# Open-site fraction on diamond in weakly activated hydrogen

## Problem

A hydrogen-terminated diamond surface is held in a gas of H and H₂. Three reactions open and close its surface sites:

1. Abstraction: $\mathrm{C_dH + H \to C_d^{\bullet} + H_2}$, rate constant $k_1$.
2. Radical capping: $\mathrm{C_d^{\bullet} + H \to C_dH}$, rate constant $k_2$.
3. Reverse abstraction: $\mathrm{C_d^{\bullet} + H_2 \to C_dH + H}$, rate constant $k_3$.

Here $\mathrm{C_d}$ is a surface carbon atom and the dot marks a radical (open) site.

**Conditions**

| Quantity | Value |
|---|---|
| Temperature $T$ of the surface and of the adjacent gas | 1100 K |
| Total pressure $p$ | 3000 Pa |
| Mole fraction $x$ of atomic H at the surface | 0.001 |

**Assumed model parameters**

| Quantity | Assumed value |
|---|---|
| Prefactor $A_1$ | 2 × 10⁻¹⁰ cm³/s |
| Activation energy $E_1$ | 0.3 eV |
| Capping constant $k_2$, taken without barrier | 2 × 10⁻¹¹ cm³/s |
| Prefactor $A_3$ | 2 × 10⁻¹¹ cm³/s |
| Activation energy $E_3$ | 0.65 eV |

Rate constants 1 and 3 follow $k_i = A_i\,e^{-E_i/k_BT}$.

**Premises**

- Sites are identical and independent. Each one is either capped or open.
- Each rate is first order in the gas density and in the fraction of sites that react.
- Thermal C–H scission and reactions with carbon-bearing species are left out.
- The gas is ideal. Its densities at the surface are constant in time.

**Find**

- (a) the steady open-site fraction $f$;
- (b) its value $f_0$ without the reverse step, and the ratio $f/f_0$;
- (c) the H mole fraction at which $f = f_0/2$, and the one at which $f/f_0$ = 0.9;
- (d) the relative response of $f$ to a change of $[\mathrm H]$ at fixed $[\mathrm{H_2}]$;
- (e) the relaxation time of $f$, and the steady net rate of H₂ formation per site.

## Solution

### Site balance

Let $f$ be the open fraction; $1-f$ is then the capped fraction. Step 1 opens capped sites, and steps 2 and 3 close open ones:

$$\frac{df}{dt} = k_1[\mathrm H](1-f) - \left(k_2[\mathrm H] + k_3[\mathrm{H_2}]\right)f .$$

At steady state $df/dt = 0$. Collect the terms in $f$:

$$k_1[\mathrm H] = \left(k_1[\mathrm H] + k_2[\mathrm H] + k_3[\mathrm{H_2}]\right)f .$$

Divide by $[\mathrm H]$ and set $r = [\mathrm{H_2}]/[\mathrm H]$:

$$\boxed{f = \frac{k_1}{k_1 + k_2 + k_3\,r}}$$

Units: $r$ is a pure number and every $k$ is in cm³/s, so $f$ is a pure number.

For the two-component gas, $r = (1-x)/x$. The total pressure cancels from $f$.

### (a) Steady fraction

Rate constants at 1100 K:

- $E_1/k_BT$ = 3.16, so $k_1$ = 8.44 × 10⁻¹² cm³/s.
- $E_3/k_BT$ = 6.86, so $k_3$ = 2.10 × 10⁻¹⁴ cm³/s.

Density ratio: $r = (1-x)/x$ = 999.

The reverse term is $k_3r$ = 2.10 × 10⁻¹¹ cm³/s. The denominator is

$k_1+k_2+k_3r$ = 4.95 × 10⁻¹¹ cm³/s.

Hence

**$f$ = (8.44 × 10⁻¹² cm³/s) / (4.95 × 10⁻¹¹ cm³/s) = 0.171.**

### (b) Without the reverse step

Set $k_3 r = 0$:

$$f_0 = \frac{k_1}{k_1+k_2}.$$

This contains no gas density. In this limit the open fraction is independent of $[\mathrm H]$, because abstraction and capping are both proportional to it.

**$f_0$ = 0.297, and $f/f_0$ = 0.575.**

The condition for this limit is $k_3[\mathrm{H_2}] \ll (k_1+k_2)[\mathrm H]$. It compares two closing and opening rates; a small $k_3$ alone does not meet it if $r$ is large.

### (c) Mole fraction for a chosen share of $f_0$

Divide $f$ by $f_0$:

$$\frac{f}{f_0} = \frac{k_1+k_2}{k_1+k_2+k_3r} = \frac{1}{1+r/r_{1/2}}, \qquad r_{1/2} = \frac{k_1+k_2}{k_3}.$$

At $r = r_{1/2}$ the share is one half. For a general share $\varphi = f/f_0$, solve for $r$ and then for $x$:

$$r_\varphi = r_{1/2}\left(\frac1\varphi - 1\right), \qquad x_\varphi = \frac{1}{1+r_\varphi}.$$

- Half of $f_0$: $r_{1/2}$ = 1350, so **$x_{1/2}$ = 7.39 × 10⁻⁴**.
- Share 0.9: $r_\varphi$ = 150, so **$x_\varphi$ = 0.00661**.

Raising the share from one half to 0.9 at fixed $T$ takes a factor of 8.95 in H mole fraction.

The full steady fraction $f$ falls below $f_0$, the value without the reverse step, as the H mole fraction $x$ decreases; both are plotted against $x$ at 1100 K with the assumed rate parameters. The vertical lines mark $x_{1/2}$, where $f$ is half of $f_0$, and $x_\varphi$, where the share is 0.9.

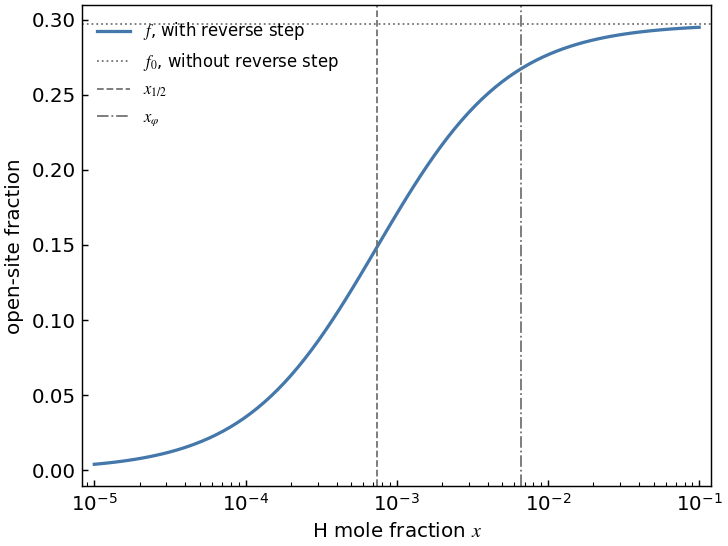

### (d) Response to atomic hydrogen

Write $f$ with the densities explicit and differentiate its logarithm at fixed $[\mathrm{H_2}]$:

$$s = \frac{\partial \ln f}{\partial \ln[\mathrm H]} = \frac{k_3[\mathrm{H_2}]}{(k_1+k_2)[\mathrm H]+k_3[\mathrm{H_2}]} = 1-\frac{f}{f_0}.$$

**$s$ = 0.425.** To first order, a 1 % rise in $[\mathrm H]$ raises $f$ by 0.425 %.

The two limits at fixed $[\mathrm{H_2}]$:

- $k_3r \to 0$: $s \to 0$, and $f \to f_0$.
- $[\mathrm H] \to 0$: $s \to 1$, and $f \to k_1[\mathrm H]/(k_3[\mathrm{H_2}])$, proportional to $[\mathrm H]$.

### (e) Relaxation time and H₂ formation

The ideal-gas law gives the total density

$n = p/(k_BT)$ = 1.98 × 10¹⁷ cm⁻³.

Thus

- $[\mathrm H] = xn$ = 1.98 × 10¹⁴ cm⁻³,
- $[\mathrm{H_2}] = (1-x)n$ = 1.97 × 10¹⁷ cm⁻³.

The site balance is linear in $f$. Call its time-dependent solution $f(t)$ and its steady value $f$. For a surface fully capped at $t=0$,

$$f(t) = f\left(1-e^{-t/\tau}\right), \qquad \frac1\tau = (k_1+k_2)[\mathrm H] + k_3[\mathrm{H_2}].$$

Units: (cm³/s)(cm⁻³) = s⁻¹.

$1/\tau$ = 9770 s⁻¹, so **$\tau$ = 102 µs**.

Step 1 forms H₂ and step 3 consumes it. The net rate per site is

$$\nu = k_1[\mathrm H](1-f) - k_3[\mathrm{H_2}]f .$$

The steady site balance reduces this to

$$\nu = k_2[\mathrm H]f .$$

**$\nu$ = 674 s⁻¹ per site.**

Atom conservation then fixes the net loss of atomic hydrogen at $2\nu$ = 1350 s⁻¹ per site.

## Results

| Quantity | Model value |
|---|---|
| $f$ | 0.171 |
| $f_0$ | 0.297 |
| $x_{1/2}$ | 7.39 × 10⁻⁴ |
| $x_\varphi$ for $\varphi$ = 0.9 | 0.00661 |
| $s$ | 0.425 |
| $\tau$ | 102 µs |
| $\nu$ | 674 s⁻¹ per site |

These values belong to the model with the assumed rate parameters.